# Stereographic image of a cone of directions

## Problem

On a stereographic projection of radius $R$, a direction at the angle $\theta$ from the central direction is plotted at the distance $R\tan(\theta/2)$ from the centre. A pole lies at the angle $t$ from the central direction, and all directions within the angle $p$ of this pole are to be marked.

**(a)** Derive the plotting rule and its inverse from the geometry of the projection.

**(b)** Show that for $t+p<\pi$ the marked directions fill a circular disc, and find its radius and its centre.

**(c)** Find the region that they fill when $t+p\ge\pi$.

**(d)** Locate the nearest and farthest reach of the disc along its radial line, the image of the pole within it, and the range of azimuth that it covers.

**(e)** Find the local scale of the projection and the limit of a narrow cone, and check the disc against the solid angle of the cone.

**(f)** Construct the region for an orientation tolerance of 1° about $[111]$ on a $(001)$ projection of silicon.

## Premises and conventions

**1. Directions.** A direction is a unit vector in a right-handed Cartesian frame with origin $O$, whose $z$ axis is the central direction of the projection. With the polar angle $\theta$ and the azimuth $\varphi$,

$$\mathbf n=(n_x,n_y,n_z)=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta).$$

The vectors $\mathbf n$ and $-\mathbf n$ count as different directions. Angles are in radians unless they carry a degree sign.

**2. Projection.** The direction $\mathbf n$ marks the point $R\mathbf n$ on a sphere of radius $R$ about $O$. Its image is the point at which the straight line from $S=(0,0,-R)$ through $R\mathbf n$ meets the plane $z=0$. In that plane $r^2=x^2+y^2$, and the circle $r=R$ is called the primitive circle. The whole plane is used, including the part outside the primitive circle. The direction $-\hat{\mathbf z}$, which marks $S$ itself, has no image.

**3. Cone.** The pole is a direction $\mathbf a$ with polar angle $t$, where $0\le t<\pi$. The cone consists of all directions whose angle with $\mathbf a$ is at most $p$, where $0<p<\pi$. Thus $p$ is the half-angle, and the boundary belongs to the cone.

**4. Choice of axes.** A rotation about $z$ leaves the sphere, the point $S$ and the plane in place, so it turns each image about $O$ through the angle by which it turns the direction. We may therefore put the $x$ axis at the azimuth of the pole:

$$\mathbf a=(\sin t,\ 0,\ \cos t).$$

For $t=0$ any choice of the $x$ axis gives this form.

## Solution

### (a) The plotting rule and its inverse

**Step 1. Intersect the ray with the plane.** The points of the line from $S$ through $R\mathbf n$ are

$$\bigl(\lambda Rn_x,\ \ \lambda Rn_y,\ \ -R+\lambda R(1+n_z)\bigr),$$

with $\lambda=0$ at $S$ and $\lambda=1$ at $R\mathbf n$. The third coordinate vanishes for $\lambda=1/(1+n_z)$, which is finite because $n_z>-1$ for each direction that has an image. The image is therefore

$$x=\frac{Rn_x}{1+n_z},\qquad y=\frac{Rn_y}{1+n_z}. \tag{1}$$

Both components carry the same positive factor, so the image keeps the azimuth $\varphi$. With $\sin\theta=2\sin(\theta/2)\cos(\theta/2)$ and $1+\cos\theta=2\cos^2(\theta/2)$, its distance from the centre is

$$r=\frac{R\sin\theta}{1+\cos\theta}=R\tan\frac{\theta}{2}. \tag{2}$$

This is the plotting rule. Directions with $\theta<\pi/2$ fall inside the primitive circle, and those with $\theta=\pi/2$ fall on it.

**Step 2. Invert the map.** Square and add the two parts of (1), and use $n_x^2+n_y^2=1-n_z^2$:

$$\frac{r^2}{R^2}=\frac{1-n_z^2}{(1+n_z)^2}=\frac{1-n_z}{1+n_z}.$$

Solving for $n_z$ gives $n_z=(R^2-r^2)/(R^2+r^2)$, and hence $1+n_z=2R^2/(R^2+r^2)$. Putting the latter into (1) gives $n_x$ and $n_y$, so that

$$\mathbf n=\frac{\bigl(2Rx,\ \ 2Ry,\ \ R^2-r^2\bigr)}{R^2+r^2}. \tag{3}$$

For any point $(x,y)$ this vector has unit length, because $4R^2r^2+(R^2-r^2)^2=(R^2+r^2)^2$. It has $n_z>-1$, and (1) carries it back to $(x,y)$. The projection is thus a one-to-one correspondence between the directions other than $-\hat{\mathbf z}$ and the points of the plane.

### (b) The image of the cone

**Step 3. Write the cone as an inequality.** The scalar product $\mathbf n\cdot\mathbf a$ is the cosine of the angle between the two directions. The cosine decreases strictly from $0$ to $\pi$, so membership of the cone is equivalent to $\mathbf n\cdot\mathbf a\ge\cos p$, that is,

$$n_x\sin t+n_z\cos t\ge\cos p. \tag{4}$$

**Step 4. Transfer the inequality to the plane.** Insert (3) into (4) and multiply by $R^2+r^2$, which is positive and so keeps the sense of the inequality:

$$2Rx\sin t+(R^2-r^2)\cos t\ge(R^2+r^2)\cos p.$$

Collect all terms on one side and write $D=\cos t+\cos p$:

$$D\,(x^2+y^2)-2Rx\sin t+R^2(\cos p-\cos t)\le0. \tag{5}$$

By the correspondence of Step 2, a point of the plane satisfies (5) when its direction lies in the cone, and violates (5) when its direction lies outside.

**Step 5. Fix the sign of $D$.** The formula for a sum of cosines gives

$$D=2\cos\frac{t+p}{2}\,\cos\frac{t-p}{2}. \tag{6}$$

By premise 3, $|t-p|<\pi$, so the second cosine is positive. The argument of the first cosine lies between $0$ and $\pi$. Hence $D$ is positive for $t+p<\pi$, zero for $t+p=\pi$ and negative for $t+p>\pi$.

**Step 6. Complete the square.** Let $t+p<\pi$. Division of (5) by $D>0$ keeps the sense of the inequality. Adding $R^2\sin^2t/D^2$ to both sides and moving the constant term to the right gives

$$\left(x-\frac{R\sin t}{D}\right)^2+y^2\le\frac{R^2}{D^2}\Bigl[\sin^2t-D(\cos p-\cos t)\Bigr].$$

Since $D(\cos p-\cos t)=\cos^2p-\cos^2t$, the bracket is

$$\sin^2t+\cos^2t-\cos^2p=\sin^2p.$$

Both $\sin p$ and $D$ are positive, so the positive square root of the right-hand side is $R\sin p/D$.

**Result.** Under premises 1 to 4 and for $t+p<\pi$, the directions within $p$ of the pole fill the disc

$$(x-c)^2+y^2\le\rho^2, \tag{7}$$

whose radius $\rho$ and whose centre, at the distance $c$ from $O$ along the azimuth of the pole, are

$$\boxed{\ \rho=\frac{R\sin p}{\cos t+\cos p},\qquad c=\frac{R\sin t}{\cos t+\cos p}\ } \tag{8}$$

Each step from (4) to (7) is reversible. Every point of the disc is therefore the image of a direction in the cone, and the surface of the cone, where (4) is an equality, maps onto the bounding circle. No expansion in $p$ or $t$ was made.

For $t=0$, (8) gives $c=0$ and $\rho=R\sin p/(1+\cos p)=R\tan(p/2)$, which is the plotting rule (2) for the directions with $\theta=p$.

### (c) The cases $t+p\ge\pi$

The angle between $\mathbf a$ and $-\hat{\mathbf z}$ is $\pi-t$. The condition $t+p<\pi$ thus states that the direction of the projection point $S$ lies outside the cone. In the two remaining cases that direction belongs to the cone, and it is left out of the image by premise 2.

**Step 7. The surface of the cone passes through $S$.** For $t+p=\pi$ we have $D=0$ and $\cos p=-\cos t$. Also $\sin t>0$, because $t=\pi-p$ lies strictly between $0$ and $\pi$. Inequality (5) becomes $-2Rx\sin t-2R^2\cos t\le0$, or

$$x\ge-R\cot t.$$

The image is a half-plane bounded by a straight line.

**Step 8. The cone contains $S$ in its interior.** For $t+p>\pi$ we have $D<0$, and division of (5) by $D$ reverses the inequality. The algebra of Step 6 is otherwise unchanged and gives

$$\left(x-\frac{R\sin t}{D}\right)^2+y^2\ge\frac{R^2\sin^2p}{D^2}.$$

The image is a circle of radius $R\sin p/|D|$ together with its exterior. Neither this region nor the half-plane is bounded, so $t+p<\pi$ is necessary as well as sufficient for a disc. This condition is assumed from here on.

### (d) Position and extent of the disc

**Step 9. Find the ends of the radial diameter.** The bounding circle cuts the $x$ axis at $x_\pm=c\pm\rho$. The formulas for the sum and difference of sines read

$$\sin t\pm\sin p=2\sin\frac{t\pm p}{2}\,\cos\frac{t\mp p}{2}.$$

On division by (6), the factor $2\cos\bigl((t\mp p)/2\bigr)$ cancels:

$$x_\pm=R\,\frac{\sin t\pm\sin p}{\cos t+\cos p}=R\tan\frac{t\pm p}{2}. \tag{9}$$

These are the points that (2) assigns to the two directions obtained by tilting $\mathbf a$ through $\pm p$ in the $xz$ plane, which confirms (8) along that line. For $p>t$ the value $x_-$ is negative: the tilt has passed through the central direction, and the disc contains $O$.

Since $c\ge0$, the greatest distance from $O$ reached in the disc is $x_+$. By (9), the disc stays within the primitive circle when $t+p\le\pi/2$ and extends beyond it when $t+p>\pi/2$.

Equation (9) also recovers the cone from a drawn disc. Taking inverse tangents, then adding and subtracting, gives

$$t=\arctan\frac{x_+}{R}+\arctan\frac{x_-}{R},\qquad p=\arctan\frac{x_+}{R}-\arctan\frac{x_-}{R}. \tag{10}$$

**Step 10. Compare the centre with the image of the pole.** By (2), the pole is plotted on the $x$ axis at $r_P=R\tan(t/2)=R\sin t/(1+\cos t)$. Subtract this from $c$ over a common denominator:

$$c-r_P=R\sin t\,\frac{(1+\cos t)-(\cos t+\cos p)}{D\,(1+\cos t)}=R\tan\frac t2\;\frac{1-\cos p}{D}.$$

With $1-\cos p=\sin p\,\tan(p/2)$ and the radius from (8), this becomes

$$c-r_P=\rho\,\tan\frac t2\,\tan\frac p2. \tag{11}$$

For $t>0$ the right-hand side is positive, so the centre of the disc lies farther from $O$ than the image of the pole. For $t=0$ the two coincide. Furthermore,

$$1-\tan\frac t2\,\tan\frac p2=\frac{\cos\bigl((t+p)/2\bigr)}{\cos(t/2)\cos(p/2)}>0,$$

so the displacement is smaller than $\rho$. The image of the pole lies inside the disc, as (4) requires for $\mathbf n=\mathbf a$.

**Step 11. Find the range of azimuth.** Let $p<t$. Then $x_->0$, and $O$ lies outside the disc. The extreme azimuths $\pm\Delta\varphi$ belong to the two tangents from $O$ to the bounding circle. The point $O$, the centre of the disc and a point of contact form a right triangle with hypotenuse $c$, in which the side opposite the angle $\Delta\varphi$ is $\rho$. Therefore

$$\sin\Delta\varphi=\frac{\rho}{c}=\frac{\sin p}{\sin t}. \tag{12}$$

The projection keeps azimuths (Step 1), so (12) also gives the range of azimuth of the directions in the cone.

### (e) Local scale, narrow cones and solid angle

**Step 12. Find the local scale.** Differentiating (2) gives $dr/d\theta=R/(1+\cos\theta)$, and (2) itself gives $r/\sin\theta=R/(1+\cos\theta)$. The line element in the plane is then

$$dr^2+r^2d\varphi^2=m^2\left(d\theta^2+\sin^2\theta\,d\varphi^2\right),\qquad m=\frac{R}{1+\cos\theta}=\frac{R^2+r^2}{2R}, \tag{13}$$

where the last form uses Step 2. The bracket is the squared angle between two neighbouring directions. An infinitesimal angle is thus plotted as a length $m$ times as large, whichever way the tilt is made.

**Step 13. Expand for a narrow cone.** Hold $t$ fixed and let $p\to0$. Then

$$\sin p=p\left[1-\frac{p^2}{6}+O(p^4)\right],\qquad D=(1+\cos t)\left[1-\frac{p^2}{2(1+\cos t)}+O(p^4)\right].$$

In the quotient of the two brackets, the coefficient of $p^2$ is $1/[2(1+\cos t)]-1/6$. Hence

$$\rho=\rho_0\left[1+\frac{2-\cos t}{6(1+\cos t)}\,p^2+O(p^4)\right],\qquad \rho_0=\frac{Rp}{1+\cos t}. \tag{14}$$

The leading term $\rho_0$ is $p$ times the scale (13) at the pole. From (11), the displacement of the centre is

$$c-r_P=\frac{R\tan(t/2)}{2(1+\cos t)}\,p^2+O(p^4).$$

To first order in $p$, the image is therefore a disc of radius $\rho_0$ centred on the image of the pole.

**Step 14. Check the solid angle.** A cone of half-angle $p$ subtends the solid angle $2\pi\int_0^p\sin\chi\,d\chi=2\pi(1-\cos p)$, with $\chi$ measured from its axis. By (13), an area element of the plane represents the solid angle $dx\,dy/m^2$, and the integral of this over the disc must give the same value.

Take polar coordinates $s,\psi$ about the centre of the disc, so that $r^2=c^2+s^2+2cs\cos\psi$. Then

$$\Omega=\int_0^\rho s\,ds\int_0^{2\pi}\frac{4R^2\,d\psi}{(A+B\cos\psi)^2},\qquad A=R^2+c^2+s^2,\quad B=2cs.$$

Here $A-B=R^2+(c-s)^2>0$ and $B\ge0$, so the standard integral

$$\int_0^{2\pi}\frac{d\psi}{(A+B\cos\psi)^2}=\frac{2\pi A}{(A^2-B^2)^{3/2}}$$

applies. Put $u=s^2$ and $Q(u)=A^2-B^2=(u+R^2-c^2)^2+4R^2c^2$. This gives

$$\Omega=4\pi R^2\int_0^{\rho^2}\frac{u+R^2+c^2}{Q^{3/2}}\,du=2\pi\left[\frac{u-R^2-c^2}{\sqrt Q}\right]_0^{\rho^2}.$$

The antiderivative is verified by differentiation, since

$$Q-(u-R^2-c^2)(u+R^2-c^2)=2R^2(u+R^2+c^2).$$

At the lower limit $\sqrt Q=R^2+c^2$, and the fraction equals $-1$. At the upper limit, (8) gives $\rho^2-c^2=R^2(\cos t-\cos p)/D$, from which

$$\rho^2-R^2-c^2=-\frac{2R^2\cos p}{D},\qquad \rho^2+R^2-c^2=\frac{2R^2\cos t}{D}.$$

Together with $2Rc=2R^2\sin t/D$, the second relation gives $\sqrt Q=2R^2/D$, and the fraction equals $-\cos p$. Thus $\Omega=2\pi(1-\cos p)$, independent of $t$ and equal to the solid angle of the cone.

### (f) Numerical illustration: a tolerance about [111] in silicon

**Data.** Silicon is taken in the cubic diamond structure (as listed by Wing, 2021). The given radius of the projection is $R$ = 100 mm, and the given tolerance is $p$ = 1°, or 0.017453 rad.

The cube edges are orthogonal and of equal length, so the normal to the plane $(hkl)$ and the direction $[hkl]$ share the unit vector $(h,k,l)/\sqrt{h^2+k^2+l^2}$. The lattice parameter cancels from it. On the $(001)$ projection, $z$ lies along $[001]$. Let the drawing axes $X$ and $Y$ lie along $[100]$ and $[010]$, and let $\Phi$ be the azimuth measured from $X$ towards $Y$.

**The pole.** The direction $[111]$ has the unit vector $(1,1,1)/\sqrt3$. Its azimuth is $\Phi=\pi/4$, so the $x$ axis of premise 4 lies along $[110]$, and

$$\cos t=\frac1{\sqrt3},\qquad \sin t=\sqrt{\frac23}.$$

This gives $t$ = 54.736°. The sum $t+p$ = 55.736° is less than a right angle. The condition of (8) is therefore met, and the disc lies inside the primitive circle. Since also $p<t$, equation (12) applies.

**The disc.** Multiplying the numerators and denominators of (8) by $\sqrt3$ gives

$$\rho=\frac{\sqrt3\,R\sin p}{1+\sqrt3\cos p},\qquad c=\frac{\sqrt2\,R}{1+\sqrt3\cos p}.$$

On the drawing axes the centre has the coordinates $X_C=Y_C=c/\sqrt2$.

| Quantity | Equation | Value |
|---|---|---|
| Radius of the disc, $\rho$ | (8) | 1.1065 mm |
| Distance of its centre from $O$, $c$ | (8) | 51.7688 mm |
| Distance of the $[111]$ pole from $O$, $r_P$ | (2) | 51.7638 mm |
| Displacement, $c-r_P$ | (11) | 0.00500 mm |
| Inner end of the diameter, $x_-$ | (9) | 50.6623 mm |
| Outer end of the diameter, $x_+$ | (9) | 52.8754 mm |
| Half-range of azimuth, $\Delta\varphi$ | (12) | 1.225° |

The narrow-cone radius is $\rho_0$ = 1.1065 mm. The relative difference $\rho/\rho_0-1$ is 4.58 × 10⁻⁵, and the $p^2$ term of (14) gives 4.58 × 10⁻⁵. The same tolerance about $[001]$ has the radius $R\tan(p/2)$ = 0.8727 mm, so the disc about $[111]$ is larger by the factor 1.268.

The half-angle $p$ is varied in the plot, which shows $\rho$, $\rho_0$ and the displacement $c-r_P$ on logarithmic axes for the $[111]$ pole, with $t$ = 54.736° and $R$ = 100 mm held fixed. For narrow cones the radius grows as $p$ and the displacement as $p^2$, and $\rho$ exceeds $\rho_0$ by only 6.2% when the disc reaches the primitive circle at $p$ = 35.3°. For wider cones the displacement approaches $\rho$ from below, and both diverge as $p$ tends to 125.3°, where $t+p=\pi$ and the disc becomes a half-plane.

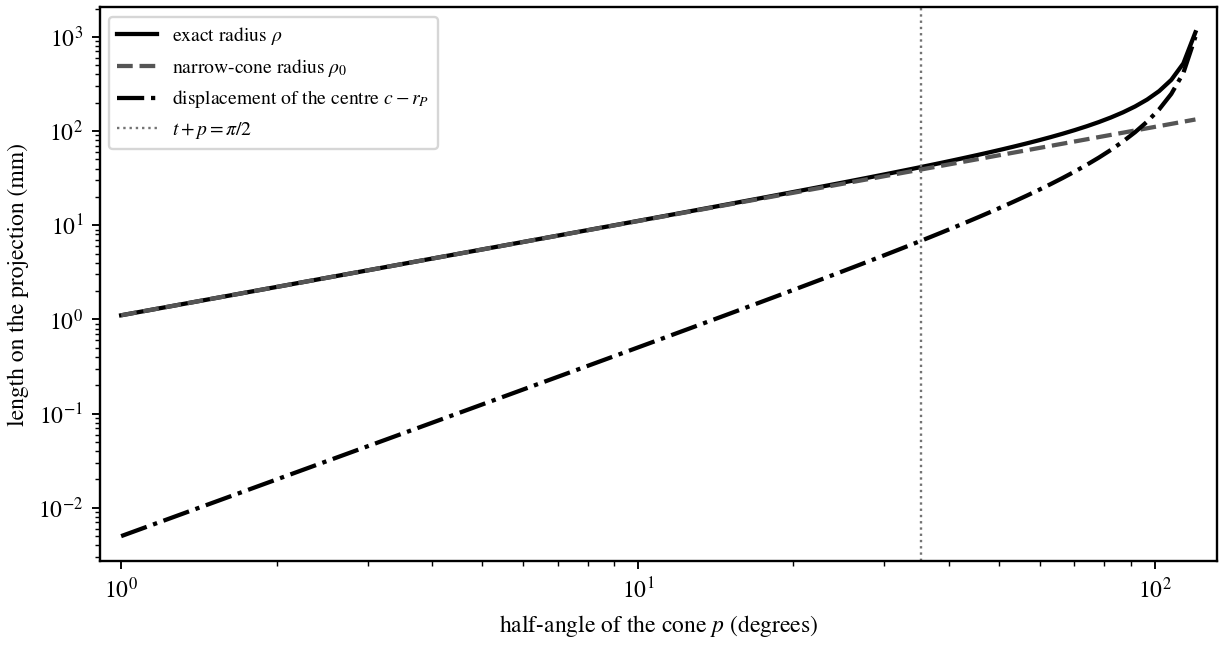

**Use of the disc.** Take two given readings $(\theta,\Phi)$ of a crystal axis that is required to lie within the tolerance. Each is plotted by (2) at $X=r\cos\Phi$, $Y=r\sin\Phi$, and its distance $d$ from $(X_C,Y_C)$ is compared with $\rho$. As a check, its angle $\delta$ from $[111]$ follows from the scalar product,

$$\cos\delta=\frac{\sin\theta\,(\cos\Phi+\sin\Phi)+\cos\theta}{\sqrt3}.$$

| Reading | $\theta$ | $\Phi$ | $d$ (mm) | $\delta$ | Verdict |
|---|---|---|---|---|---|
| 1 | 55.3° | 45.9° | 1.027 | 0.929° | $d<\rho$ and $\delta<p$: accepted |
| 2 | 55.5° | 46.1° | 1.310 | 1.183° | $d>\rho$ and $\delta>p$: rejected |

Reading 2 has its polar angle within $p$ of $t$ and its azimuth within $\Delta\varphi$ of $\pi/4$, yet it lies outside the disc. These two limits, $\pm p$ on the polar angle and $\pm\Delta\varphi$ on the azimuth, are therefore not sufficient to enforce the tolerance.

**Answer.** The directions within 1° of $[111]$ fill a disc of radius **1.107 mm**, centred **51.769 mm** from the centre of the projection towards $[110]$, at $X_C=Y_C$ = 36.606 mm. This centre lies 0.00500 mm farther out than the plotted $[111]$ pole.